\section*{At what temperature can solid silicon hold the most copper?}

\textbf{Question.} A silicon crystal is in equilibrium with a copper--silicon melt below the melting point of silicon. I treat the melt as ideal and write the solubility in the crystal as $x_s = k\,x_l$, where $x_l$ is the mole fraction of copper in the melt and $k\propto \exp(-H/RT)$ with $H>0$. Since $k$ grows with temperature, I expected the solubility to be largest at the melting point. But there the melt in equilibrium with the crystal is pure silicon, so $x_s$ must vanish. Where is the maximum, and what determines it?

\section*{Answer}

The maximum lies where the melt has the composition $x_l = L/(L+H)$, with $L$ the molar enthalpy of melting of silicon. The corresponding temperature follows from the liquidus. Here is the derivation, for a metal M that can be copper.

\subsection*{Premises and conventions}

All energies are per mole, $T$ is the absolute temperature, and $x_l$ and $x_s$ are mole fractions of M in the melt and in the crystal. The pressure is fixed.

\begin{enumerate}
\item At each temperature considered, $T\le T_m$, the crystal coexists with the melt. No silicide takes the place of the melt. $T_m$ is the melting point of pure silicon.
\item The melt is an ideal mixture.
\item The crystal is a dilute solution: M obeys Henry's law, and the term $RT\ln(1-x_s)$ in the chemical potential of silicon is dropped.
\item $L>0$ is independent of temperature. So are $H>0$ and $S$, the enthalpy and entropy of transfer of M from its pure liquid to the crystal at infinite dilution, without the entropy of mixing.
\end{enumerate}

\subsection*{Step 1: the metal gives the distribution coefficient}

Let $\mu_M^{l}$ be the chemical potential of pure liquid M and $\mu_M^{\infty}$ the Henry's law reference value in the crystal. Equal chemical potentials of M in the two phases require
\begin{equation}
\mu_M^{\infty}(T)+RT\ln x_s=\mu_M^{l}(T)+RT\ln x_l .
\end{equation}
By premise 4, $\mu_M^{\infty}-\mu_M^{l}=H-TS$. Hence
\begin{equation}
k=\frac{x_s}{x_l}=e^{S/R}\,e^{-H/RT}.
\end{equation}
This is the form used in the question, and it identifies $H$ as the heat absorbed when one mole of M passes from the liquid into the crystal.

\subsection*{Step 2: the silicon gives the liquidus}

Let $\Delta G(T)$ be the chemical potential of pure liquid silicon minus that of pure solid silicon. Equal chemical potentials of silicon in melt and crystal require
\begin{equation}
\Delta G(T)+RT\ln(1-x_l)=0 .
\end{equation}
The Gibbs--Helmholtz relation is
\begin{equation}
\frac{d}{dT}\left(\frac{\Delta G}{T}\right)=-\frac{L}{T^2}.
\end{equation}
Pure solid and pure liquid silicon are in equilibrium at $T_m$, so $\Delta G(T_m)=0$. Integration from $T$ to $T_m$ with constant $L$ gives
\begin{equation}
\frac{\Delta G}{T}=\int_T^{T_m}\frac{L}{t^2}\,dt=L\left(\frac1T-\frac1{T_m}\right).
\end{equation}
With the dimensionless variable
\begin{equation}
u=\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)\ge 0,
\end{equation}
the liquidus becomes
\begin{equation}
x_l=1-e^{-u}.
\end{equation}
Cooling increases $u$, so it enriches the melt in M, starting from $x_l=0$ at $T_m$.

\subsection*{Step 3: the solubility as a function of one variable}

Let $r=H/L$, and let $k_m$ be the value of $k$ at $T_m$. From step 1,
\begin{equation}
k=k_m\exp\left[-\frac HR\left(\frac1T-\frac1{T_m}\right)\right]=k_m e^{-ru}.
\end{equation}
The solubility is therefore
\begin{equation}
x_s=k_m\,e^{-ru}\left(1-e^{-u}\right).
\end{equation}
The first factor after $k_m$ falls on cooling, while the second rises. The product vanishes at $u=0$ and tends to zero as $u\to\infty$.

\subsection*{Step 4: the maximum}

Differentiation gives
\begin{equation}
\frac{dx_s}{du}=k_m e^{-ru}\left[(1+r)e^{-u}-r\right].
\end{equation}
The prefactor is positive. The bracket equals $1$ at $u=0$, decreases steadily with $u$, and tends to $-r<0$. It therefore changes sign once, from positive to negative, and the stationary point is the global maximum. It satisfies
\begin{equation}
e^{-u_\ast}=\frac{r}{1+r}=\frac{H}{L+H}.
\end{equation}
The liquidus then gives the composition of the melt,
\begin{equation}
x_{l\ast}=1-e^{-u_\ast}=\frac{L}{L+H},
\end{equation}
and the definition of $u$, with $u_\ast=\ln(1+L/H)$, gives the temperature:
\begin{equation}
\boxed{\;\frac1{T_\ast}=\frac1{T_m}+\frac RL\ln\left(1+\frac LH\right)\;}
\end{equation}
Since the logarithm is positive, $T_\ast<T_m$. Substituting $u_\ast$ into the solubility gives its largest value,
\begin{equation}
x_{s\ast}=k_m\,\frac{r^{\,r}}{(1+r)^{1+r}} .
\end{equation}
The constant $k_m$ scales the height of the maximum but does not enter its temperature. At fixed $L$ and $T_m$, a larger $H$ makes the logarithm smaller and moves $T_\ast$ closer to $T_m$.

\subsection*{What the condition means}

Transfer one mole of melt of composition $x_l$ into a large amount of crystal. The silicon in it freezes and releases $(1-x_l)L$, while the metal absorbs $x_lH$. An ideal melt has no enthalpy of mixing, so the net heat absorbed is
\begin{equation}
Q=x_lH-(1-x_l)L .
\end{equation}
Differentiating $\ln x_s=\ln k+\ln x_l$ along the liquidus gives
\begin{equation}
\frac{d\ln x_s}{d(1/T)}=-\frac HR+\frac LR\,\frac{1-x_l}{x_l}=-\frac{Q}{R\,x_l}.
\end{equation}
Where $Q>0$, the solubility rises with temperature. Where $Q<0$, it falls with temperature; this is the range between $T_\ast$ and $T_m$. At the maximum $Q=0$: the heat released by the freezing silicon supplies what the metal needs to enter the crystal.

It also follows that a crystal with a fixed metal content $x_0$, where $0<x_0<x_{s\ast}$, is saturated at two temperatures, one on each side of $T_\ast$. Between them it can take up more metal. Below the lower one it is supersaturated, and equilibrium requires some metal-rich melt to separate from it.

\subsection*{Numerical illustration: a model of copper in silicon}

Take the assumed parameters $L=$ 50 kJ/mol, $T_m=$ 1690 K, $H=$ 170 kJ/mol and $k_m=$ 0.0004. The results below belong to this model. The steps are:

\begin{itemize}
\item Melt composition at the maximum: $x_{l\ast}=L/(L+H)=$ 0.227.
\item Logarithm: $u_\ast=\ln(1+L/H)=$ 0.258.
\item Temperature of the maximum: $T_\ast=$ 1576 K, which is 114 K below $T_m$.
\item Largest solubility: $x_{s\ast}=$ 37.8 atoms of copper per million atoms.
\end{itemize}

At 1200 K the same formulas give a solubility of 2.19 atoms per million. A crystal saturated at $T_\ast$ and cooled to this temperature without losing copper thus contains 17.3 times the amount it can hold in equilibrium with the melt.

The plot below shows the solubility $x_s$ along the liquidus as a function of temperature, with $L=$ 50 kJ/mol, $T_m=$ 1690 K, $H=$ 170 kJ/mol and $k_m=$ 0.0004 held fixed. On heating, the solubility rises to its maximum at $T_\ast$ and then drops steeply towards zero as the melting point is approached.

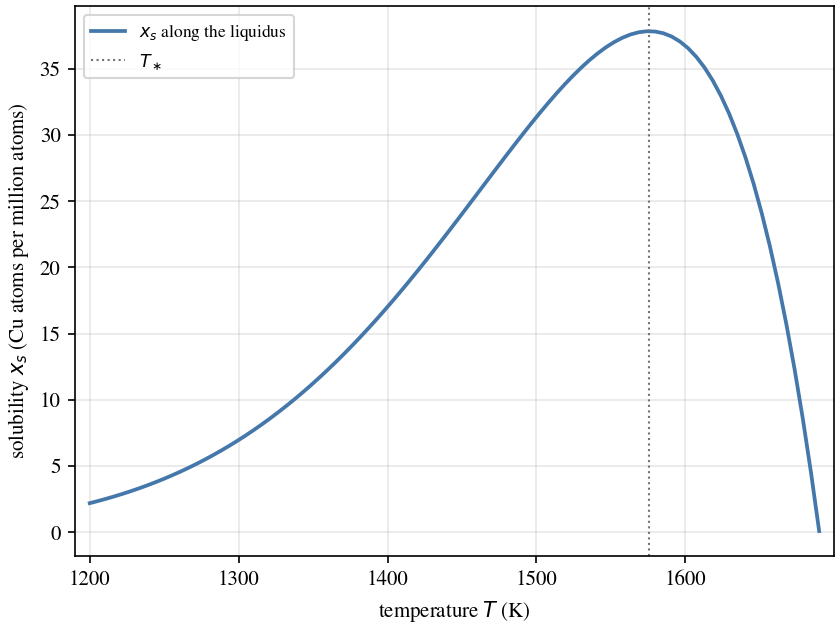

The term dropped in premise 3 can be restored as a check. The equilibrium of silicon then reads $1-x_l=(1-x_s)e^{-u}$, and with $x_s=kx_l$ this gives
\begin{equation}
x_s=\frac{k\,(1-e^{-u})}{1-k\,e^{-u}},\qquad k=k_me^{-ru}.
\end{equation}
Solving $dx_s/du=0$ numerically for the same parameters raises the temperature of the maximum by 0.016 K. In this model, the maximum solubility of copper therefore remains at 1576 K to the nearest kelvin.